# Where do the exchange hole and the exchange energy of the electron gas come from?

**Question**

I take the unpolarised electron gas to be a single Slater determinant of plane waves filling the Fermi sphere. Every orbital has constant modulus, so the density is uniform. How can such a state have a "hole" around each electron, and why does its pair distribution drop to $1/2$ at contact and not to zero?

I would like to get from the determinant to the exchange energy per electron in steps that I can try myself, to see what changes in two dimensions, and to finish with numbers for aluminium at $r_s$ = 2.07.

**Answer**

The density is a one-electron average. The hole belongs to the pair density, which contains an interference term between orbitals of equal spin. The seven problems below calculate that term and then its Coulomb energy.

**Premises and conventions**

- Formulas are in Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are in bohr and energies in hartree.
- There are $N$ nonrelativistic electrons in a periodic box of volume $\Omega$ (an area in two dimensions), with density $n=N/\Omega$. They repel each other as $1/r$ and move in a uniform positive background of the same density.
- The state is one determinant, in which each wave vector with $|\mathbf k|<k_F$ is occupied with both spins. All energies are expectation values in this state.
- The limit $N,\Omega\to\infty$ is taken at fixed $n$, so that $\sum_{\mathbf k}\to\Omega\int d^dk/(2\pi)^d$ in $d$ dimensions.
- The symbol $\xi=(\mathbf r,\sigma)$ stands for position and spin, and $\int d\xi$ includes the spin sum.

## Problem 1. The pair density of a determinant

*For a determinant $\Psi$ of orthonormal spin orbitals $\phi_1,\dots,\phi_N$, evaluate*

$$\rho_2(\xi_1,\xi_2)=N(N-1)\int|\Psi|^2\,d\xi_3\cdots d\xi_N .$$

*Identify the exchange energy and the exchange hole, and find how many electrons the hole removes.*

**Solution.** Write the determinant as a sum over permutations,

$$\Psi=\frac1{\sqrt{N!}}\sum_P \operatorname{sgn}(P)\prod_{i=1}^N\phi_{P(i)}(\xi_i).$$

Then $|\Psi|^2$ is a double sum over $P$ and $P'$. By orthonormality, the integration over $\xi_3,\dots,\xi_N$ removes every term unless $P'(i)=P(i)$ for all $i\ge3$. Two possibilities remain: $P'=P$, or $P'$ is $P$ with its first two entries interchanged, which reverses the sign.

Each ordered pair $(a,b)=(P(1),P(2))$ occurs in $(N-2)!$ permutations, and $N(N-1)(N-2)!/N!=1$. Hence

$$\rho_2=\sum_{a,b}\Big[|\phi_a(\xi_1)|^2|\phi_b(\xi_2)|^2-\phi_a(\xi_1)\phi_a^*(\xi_2)\,\phi_b(\xi_2)\phi_b^*(\xi_1)\Big].$$

The terms with $a=b$ have been included because their bracket vanishes. Define the one-particle density matrix and its diagonal,

$$\gamma(\xi_1,\xi_2)=\sum_a\phi_a(\xi_1)\phi_a^*(\xi_2),\qquad \rho(\xi)=\gamma(\xi,\xi).$$

Both double sums factorise, which gives

$$\rho_2(\xi_1,\xi_2)=\rho(\xi_1)\rho(\xi_2)-|\gamma(\xi_1,\xi_2)|^2 .\tag{1}$$

The electron repulsion is $\frac12\iint\rho_2/r_{12}\,d\xi_1d\xi_2$, where the factor $\frac12$ counts each pair once. The first term of (1) gives the Hartree energy $E_H$. The second gives the exchange energy,

$$E_x=-\frac12\iint\frac{|\gamma(\xi_1,\xi_2)|^2}{r_{12}}\,d\xi_1\,d\xi_2 .\tag{2}$$

Given an electron at a point $\xi_1$ with $\rho(\xi_1)>0$, the density of the others at $\xi_2$ is $\rho_2/\rho(\xi_1)$. Its departure from $\rho(\xi_2)$ is the exchange hole,

$$h(\xi_1,\xi_2)=-\frac{|\gamma(\xi_1,\xi_2)|^2}{\rho(\xi_1)} .$$

Orthonormality gives $\int|\gamma|^2d\xi_2=\sum_a|\phi_a(\xi_1)|^2=\rho(\xi_1)$, and therefore

$$\int h(\xi_1,\xi_2)\,d\xi_2=-1 .\tag{3}$$

The hole is nowhere positive and removes one electron, so that $N-1$ others remain.

## Problem 2. The density matrix of the Fermi sphere

*In three dimensions, express $k_F$ through the radius $r_s$ defined by $\frac{4\pi}{3}r_s^3=1/n$. Calculate $\gamma$ and the kinetic energy per electron. Show that $E_x$ is the whole Coulomb energy of the system.*

**Solution.** The orbitals are $\Omega^{-1/2}e^{i\mathbf k\cdot\mathbf r}$ times a spin function. With two electrons per wave vector,

$$n=\frac{2}{(2\pi)^3}\,\frac{4\pi k_F^3}{3}=\frac{k_F^3}{3\pi^2},\qquad k_F=\left(\frac{9\pi}{4}\right)^{1/3}\frac1{r_s}.\tag{4}$$

The sum over the two spin functions gives $\gamma(\xi_1,\xi_2)=\delta_{\sigma_1\sigma_2}\gamma_0(r)$, with $\mathbf r=\mathbf r_1-\mathbf r_2$. The angular average of $e^{i\mathbf k\cdot\mathbf r}$ is $\sin(kr)/(kr)$, so

$$\gamma_0(r)=\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,e^{i\mathbf k\cdot\mathbf r}=\frac1{2\pi^2r}\int_0^{k_F}k\sin kr\,dk=\frac{\sin y-y\cos y}{2\pi^2r^3},$$

where $y=k_Fr$. In terms of the spherical Bessel functions

$$j_0(y)=\frac{\sin y}{y},\qquad j_1(y)=\frac{\sin y}{y^2}-\frac{\cos y}{y},$$

and with the density from (4), this is

$$\gamma_0(r)=\frac n2\,f(k_Fr),\qquad f(y)=\frac{3j_1(y)}{y}.\tag{5}$$

The function $f$ is the average of a phase factor over the Fermi sphere. It follows that $f(0)=1$ and $|f|\le1$, and that each spin has the uniform density $\rho=n/2$.

The kinetic energy per electron is the average of $k^2/2$ over the same sphere,

$$t=\frac{3}{k_F^3}\int_0^{k_F}\frac{k^2}{2}\,k^2\,dk=\frac{3}{10}k_F^2 .$$

For the Coulomb energy, put $U=\iint n^2/r_{12}\,d^3r_1d^3r_2$ in the finite box. The Hartree energy is $U/2$, the attraction between electrons and background is $-U$, and the self-energy of the background is $U/2$. These three cancel before the limit is taken. The energy per electron is therefore $t+\varepsilon_x$, with $\varepsilon_x=E_x/N$.

## Problem 3. The shape and content of the hole

*Find the pair distributions for equal spins and for opposite spins, and their average. Calculate the part $Q(Y)$ of the hole that lies within a distance $Y/k_F$ of the electron, and verify (3).*

**Solution.** Define the pair distribution of two given spins as $\rho_2/(n/2)^2$, so that it equals 1 for independent particles. Equations (1) and (5) give

$$\boxed{\,g_{\rm same}(r)=1-\left[\frac{3j_1(k_Fr)}{k_Fr}\right]^2,\qquad g_{\rm opp}(r)=1.\,}\tag{6}$$

Two of the four spin combinations are equal and two are opposite. The spin average $g$ and the spin-summed hole $n_x$ are thus

$$g(r)=1-\tfrac12f^2,\qquad n_x(r)=n\,[g(r)-1]=-\frac n2\,f^2 .\tag{7}$$

The expansion $f=1-y^2/10+O(y^4)$ gives $g_{\rm same}=y^2/5+O(y^4)$. At contact,

$$g_{\rm same}(0)=0,\qquad g(0)=\tfrac12 .$$

This explains the value $1/2$. At the position of an electron the whole density of its own spin is missing, while the density of the other spin is unchanged.

Away from contact, $g_{\rm same}$ stays between 0 and 1. It touches 1 at the zeros of $f$, which are the positive roots of $\tan y=y$. The density enters $g$ through the product $k_Fr$, so by (4) every length of the hole is proportional to $r_s$.

The number of electrons missing within the radius $Y/k_F$ is

$$Q(Y)=\frac n2\,\frac{4\pi}{k_F^3}\int_0^Y y^2f^2\,dy=\frac6\pi\int_0^Yj_1^2\,dy .$$

To integrate it, use $j_0'=-j_1$ and $j_1'=j_0-2j_1/y$. For the combination $S=j_0^2+j_1^2$ these relations give

$$S'=-\frac{4j_1^2}{y},\qquad (yS)'=j_0^2-3j_1^2 .\tag{8}$$

An integration by parts gives $\int_0^Yj_0^2\,dy=\operatorname{Si}(2Y)-Yj_0^2(Y)$, where $\operatorname{Si}(z)=\int_0^z(\sin s/s)\,ds$. Inserting this into the integral of the second identity in (8) yields

$$Q(Y)=\frac2\pi\Big\lbrace\operatorname{Si}(2Y)-Y\big[2j_0^2(Y)+j_1^2(Y)\big]\Big\rbrace .\tag{9}$$

For large $Y$, $\operatorname{Si}(2Y)=\pi/2-\cos(2Y)/(2Y)+O(Y^{-2})$, and the subtracted term is $(1+\sin^2Y)/Y+O(Y^{-2})$. The oscillations cancel at order $1/Y$ and leave

$$Q(Y)=1-\frac{3}{\pi Y}+O(Y^{-2}).$$

Thus $Q\to1$, as (3) requires.

## Problem 4. The exchange energy in three dimensions

*Calculate $\varepsilon_x$ from the hole. Find the fraction $W(Y)$ of it that comes from distances below $Y/k_F$.*

**Solution.** In (2) the spin sums give a factor 2, and the integration over one of the two positions gives $\Omega$. Dividing by $N=n\Omega$ leaves

$$\varepsilon_x=-\frac1n\int\frac{\gamma_0^2(r)}{r}\,d^dr=\frac12\int\frac{n_x(r)}{r}\,d^dr .\tag{10}$$

The exchange energy per electron is half the Coulomb interaction of an electron with its own hole. This step holds for $d=2$ as well as for $d=3$.

In three dimensions, insert (7) and then $n=k_F^3/3\pi^2$:

$$\varepsilon_x=-\frac{\pi n}{k_F^2}\int_0^\infty y\,f^2\,dy=-\frac{3k_F}{\pi}\int_0^\infty\frac{j_1^2}{y}\,dy .$$

The first identity in (8), with $S(0)=1$, gives

$$\int_0^Y\frac{j_1^2}{y}\,dy=\frac14W(Y),\qquad W(Y)=1-j_0^2(Y)-j_1^2(Y).\tag{11}$$

Since $W\to1$, the full integral is $1/4$, and $W$ is the fraction asked for. With (4),

$$\boxed{\,\varepsilon_x=-\frac{3k_F}{4\pi}=-\frac{3}{4\pi}\left(\frac{9\pi}{4}\right)^{1/3}\frac1{r_s}\,}\tag{12}$$

Numerically, $\varepsilon_x$ = −0.458/$r_s$ hartree. The dependence on $1/r_s$ follows from the two properties found in Problem 3: the hole holds one electron at every density, and its size is proportional to $r_s$.

For large $Y$, equation (11) gives $1-W=Y^{-2}+O(Y^{-3})$, whereas $1-Q$ falls as $1/Y$. The weight $1/r$ in (10) makes the energy converge faster with distance than the charge.

Weighting the hole with $1/r$ puts the energy fraction $W$ of (11) ahead of the enclosed charge $Q$ of (9), as the plot against $k_Fr$ shows for any $r_s$. The pair distributions $g_{\rm same}$ and $g$, drawn with them, rise from 0 and $1/2$ at contact to 1 at the first zero of the hole, $k_Fr$ = 4.49, and stay close to 1 beyond it. That shallow outer part still holds 21% of the charge of the hole, but supplies only 4.7% of the exchange energy.

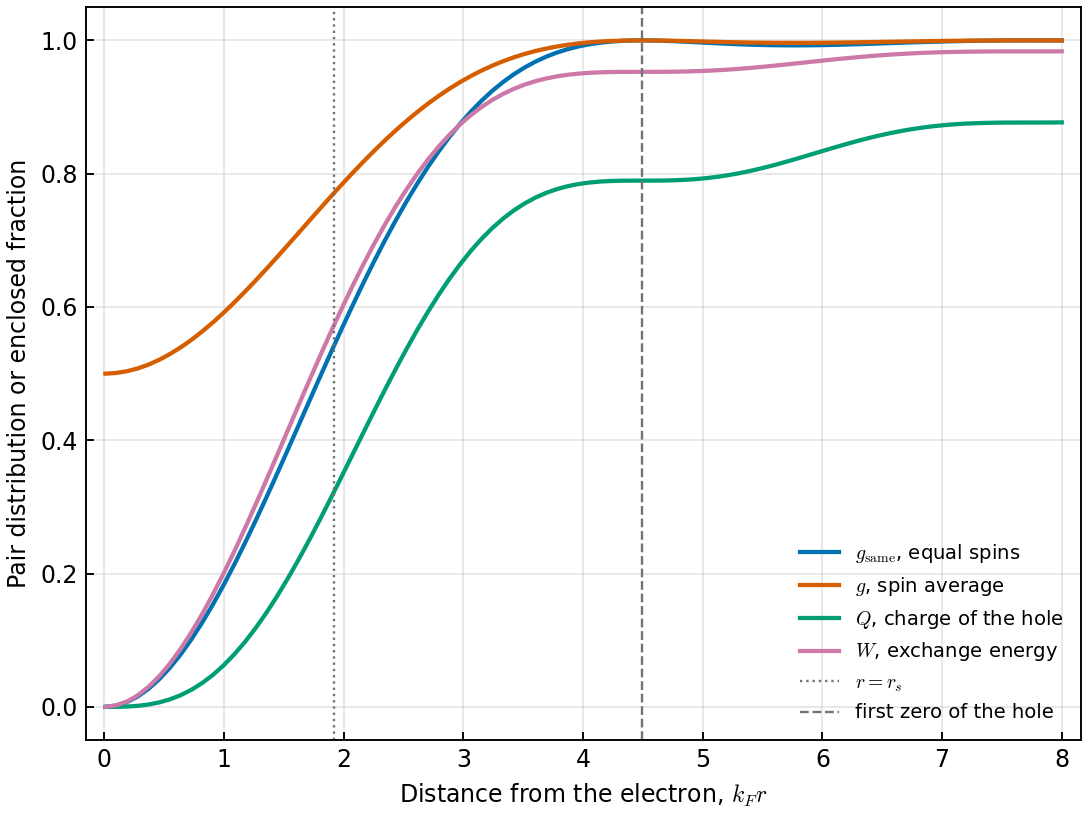

## Problem 5. The same energy in momentum space

*Write $\varepsilon_x$ as an integral over the momentum transfer $\mathbf q$, in a form valid for $d=2$ and $d=3$, and recover (12).*

**Solution.** The density matrix $\gamma_0$ is a real Fourier integral over the occupied region. Its square is therefore a double integral over occupied wave vectors,

$$n_x(r)=-\frac2n\int_{k<k_F}\frac{d^dk}{(2\pi)^d}\int_{k'<k_F}\frac{d^dk'}{(2\pi)^d}\,e^{i(\mathbf k-\mathbf k')\cdot\mathbf r}.$$

At fixed $\mathbf q=\mathbf k-\mathbf k'$, the remaining integration runs over the overlap of the occupied region with a copy of itself displaced by $\mathbf q$. Let $w(q)$ be that overlap divided by the volume of one such region. The remaining integral is then $(n/2)\,w(q)$, and

$$n_x(r)=-\int\frac{d^dq}{(2\pi)^d}\,w(q)\,e^{i\mathbf q\cdot\mathbf r}.$$

So $-w$ is the Fourier transform of the hole. The value $w(0)=1$ restates the sum rule (3), and $w=0$ for $q\ge2k_F$, where the two regions no longer overlap. Substitution into (10) gives

$$\varepsilon_x=-\frac12\int\frac{d^dq}{(2\pi)^d}\,v(q)\,w(q).\tag{13}$$

Here $v(q)$ is the Fourier transform of $1/r$, defined as the limit $\mu\to0^+$ of the transform of $e^{-\mu r}/r$. In three dimensions,

$$v(q)=\lim_{\mu\to0^+}\frac{4\pi}{q}\int_0^\infty e^{-\mu r}\sin qr\,dr=\frac{4\pi}{q^2}.$$

Put $u=q/2k_F$. The overlap of the two spheres consists of two caps, each cut off at a distance $uk_F$ from the centre of its sphere. Slicing the caps into discs gives

$$w=\frac{2\pi k_F^3\int_u^1(1-s^2)\,ds}{4\pi k_F^3/3}=1-\frac32u+\frac12u^3,\qquad 0\le u\le1 .$$

The factor $q^2$ of the volume element cancels the $1/q^2$ of the interaction, and (13) becomes

$$\varepsilon_x=-\frac{2k_F}{\pi}\int_0^1w\,du=-\frac{2k_F}{\pi}\left(1-\frac34+\frac18\right)=-\frac{3k_F}{4\pi},$$

in agreement with (12).

## Problem 6. Two dimensions

*Confine the electrons and the background to a plane of zero thickness, keep the interaction $1/r$, and define $r_s$ by $\pi r_s^2=1/n$. Find the hole and the exchange energy of the filled Fermi disc.*

**Solution.** Counting states in the disc gives

$$n=\frac{2\,\pi k_F^2}{(2\pi)^2}=\frac{k_F^2}{2\pi},\qquad k_F=\frac{\sqrt2}{r_s}.$$

The angular average of $e^{i\mathbf k\cdot\mathbf r}$ in a plane is the Bessel function $J_0(kr)$. With $(yJ_1)'=yJ_0$,

$$\gamma_0(r)=\frac1{2\pi}\int_0^{k_F}kJ_0(kr)\,dk=\frac n2\,\frac{2J_1(k_Fr)}{k_Fr}.$$

Equation (1) holds in either dimension, so

$$g_{\rm same}(r)=1-\left[\frac{2J_1(k_Fr)}{k_Fr}\right]^2,\qquad g_{\rm opp}(r)=1 .\tag{14}$$

Since $2J_1(y)/y=1-y^2/8+O(y^4)$, the equal-spin distribution starts as $y^2/4$, and again $g(0)=1/2$.

The relations $J_0'=-J_1$ and $J_1'=J_0-J_1/y$ give $(J_0^2+J_1^2)'=-2J_1^2/y$. The content of the hole within the radius $Y/k_F$ is therefore

$$Q_{\rm 2D}(Y)=2\int_0^Y\frac{J_1^2}{y}\,dy=1-J_0^2(Y)-J_1^2(Y),$$

which tends to 1, in agreement with (3).

For the energy, use (13). The transform of $1/r$ in the plane is

$$v(q)=2\pi\int_0^\infty J_0(qr)\,dr=\frac{2\pi}{q}.$$

The overlap of two discs consists of two circular segments. With $u=q/2k_F$ as before,

$$w=\frac4\pi\int_u^1\sqrt{1-s^2}\,ds=\frac2\pi\Big(\arccos u-u\sqrt{1-u^2}\Big).$$

The factor $q$ of the area element cancels the $1/q$ of the interaction. Using $\int_0^1\arccos u\,du=1$ and $\int_0^1u\sqrt{1-u^2}\,du=1/3$, we obtain

$$\varepsilon_x^{\rm 2D}=-k_F\int_0^1w\,du=-\frac{2k_F}{\pi}\left(1-\frac13\right),$$

that is,

$$\boxed{\,\varepsilon_x^{\rm 2D}=-\frac{4k_F}{3\pi}=-\frac{4\sqrt2}{3\pi}\,\frac1{r_s}\,}\tag{15}$$

Numerically, $\varepsilon_x^{\rm 2D}$ = −0.600/$r_s$ hartree. At equal values of the respective parameters $r_s$, this is 1.31 times the three-dimensional result.

## Problem 7. Aluminium

*Model the conduction electrons of aluminium by the three-dimensional determinant with $r_s$ = 2.07, the ions being replaced by the uniform background.*

*(a) Find the density, the Fermi wave number and the energies per electron.*

*(b) Find the size of the hole, and how its charge and energy are distributed.*

*(c) Find the contribution of exchange to the bulk modulus of the model. Compare the total with the bulk modulus that follows from the compiled room-temperature elastic constants $C_{11}$ = 106.75 GPa and $C_{12}$ = 60.41 GPa (listed by Blaschke).*

**Solution.** The electronic quantities below are those of this uniform model.

**(a)** The radius $r_s$ corresponds to 1.10 Å. Equation (4) gives a density of 1.82 × 10²³ cm⁻³ and

$k_F$ = 0.927 bohr⁻¹ = 1.75 Å⁻¹.

From (12), the exchange energy per electron is

**$\varepsilon_x$ = −0.221 hartree = −6.02 eV.**

The kinetic energy is $t=3k_F^2/10$ = 7.02 eV. Exchange offsets 86% of it, and the determinant has the energy $t+\varepsilon_x$ = 0.99 eV per electron.

**(b)** By (7), the hole has its greatest depth at the electron, where it removes $n/2$ = 9.08 × 10²² cm⁻³. Three radii describe its extent:

- The half-depth radius is the smallest positive root of $f^2=1/2$.
- The half-charge radius is the root of $Q=1/2$.
- The first zero of the hole is the smallest positive root of $\tan y=y$.

Solving these equations numerically and evaluating (6), (7), (9) and (11) gives the following table, which also includes the point $r=r_s$.

| Point | $k_Fr$ | $r$ (Å) | $g_{\rm same}$ | $g$ | $Q$ | $W$ |
|---|---|---|---|---|---|---|
| Contact | 0 | 0 | 0 | 1/2 | 0 | 0 |
| Half depth | 1.81 | 1.04 | 1/2 | 3/4 | 0.285 | 0.531 |
| $r=r_s$ | 1.92 | 1.10 | 0.542 | 0.771 | 0.322 | 0.573 |
| Half charge | 2.42 | 1.38 | 0.723 | 0.862 | 1/2 | 0.745 |
| First zero | 4.49 | 2.56 | 1 | 1 | 0.790 | 0.953 |

The column of distances is specific to this density, while the other columns hold for any $r_s$. The sphere of radius $r_s$, which contains one electron on average, holds 32% of the hole and supplies 57% of the exchange energy. The region inside the first zero, at 2.56 Å, holds 79% of the hole and supplies −5.74 eV of the total −6.02 eV.

**(c)** Compress the electrons and the background together, so that the system stays neutral. By (4) and (12), $t\propto n^{2/3}$ and $\varepsilon_x\propto n^{1/3}$. The pressure and the bulk modulus at zero temperature are then

$$p=n^2\frac{d(t+\varepsilon_x)}{dn}=n\left(\frac23t+\frac13\varepsilon_x\right),$$

$$B=n\frac{dp}{dn}=n\left(\frac{10}{9}t+\frac49\varepsilon_x\right).$$

The kinetic term contributes 227 GPa and exchange contributes −77.9 GPa, which gives $B$ = 149 GPa.

In a cubic crystal, an equal small strain $\eta$ along the three axes produces the normal stress $(C_{11}+2C_{12})\eta$ and the relative volume change $3\eta$. The compiled constants therefore give a bulk modulus of $(C_{11}+2C_{12})/3$ = 75.9 GPa.

Exchange lowers the bulk modulus of the model by 34% of its kinetic value, from 3.0 times to 2.0 times the value obtained from the compiled constants of aluminium.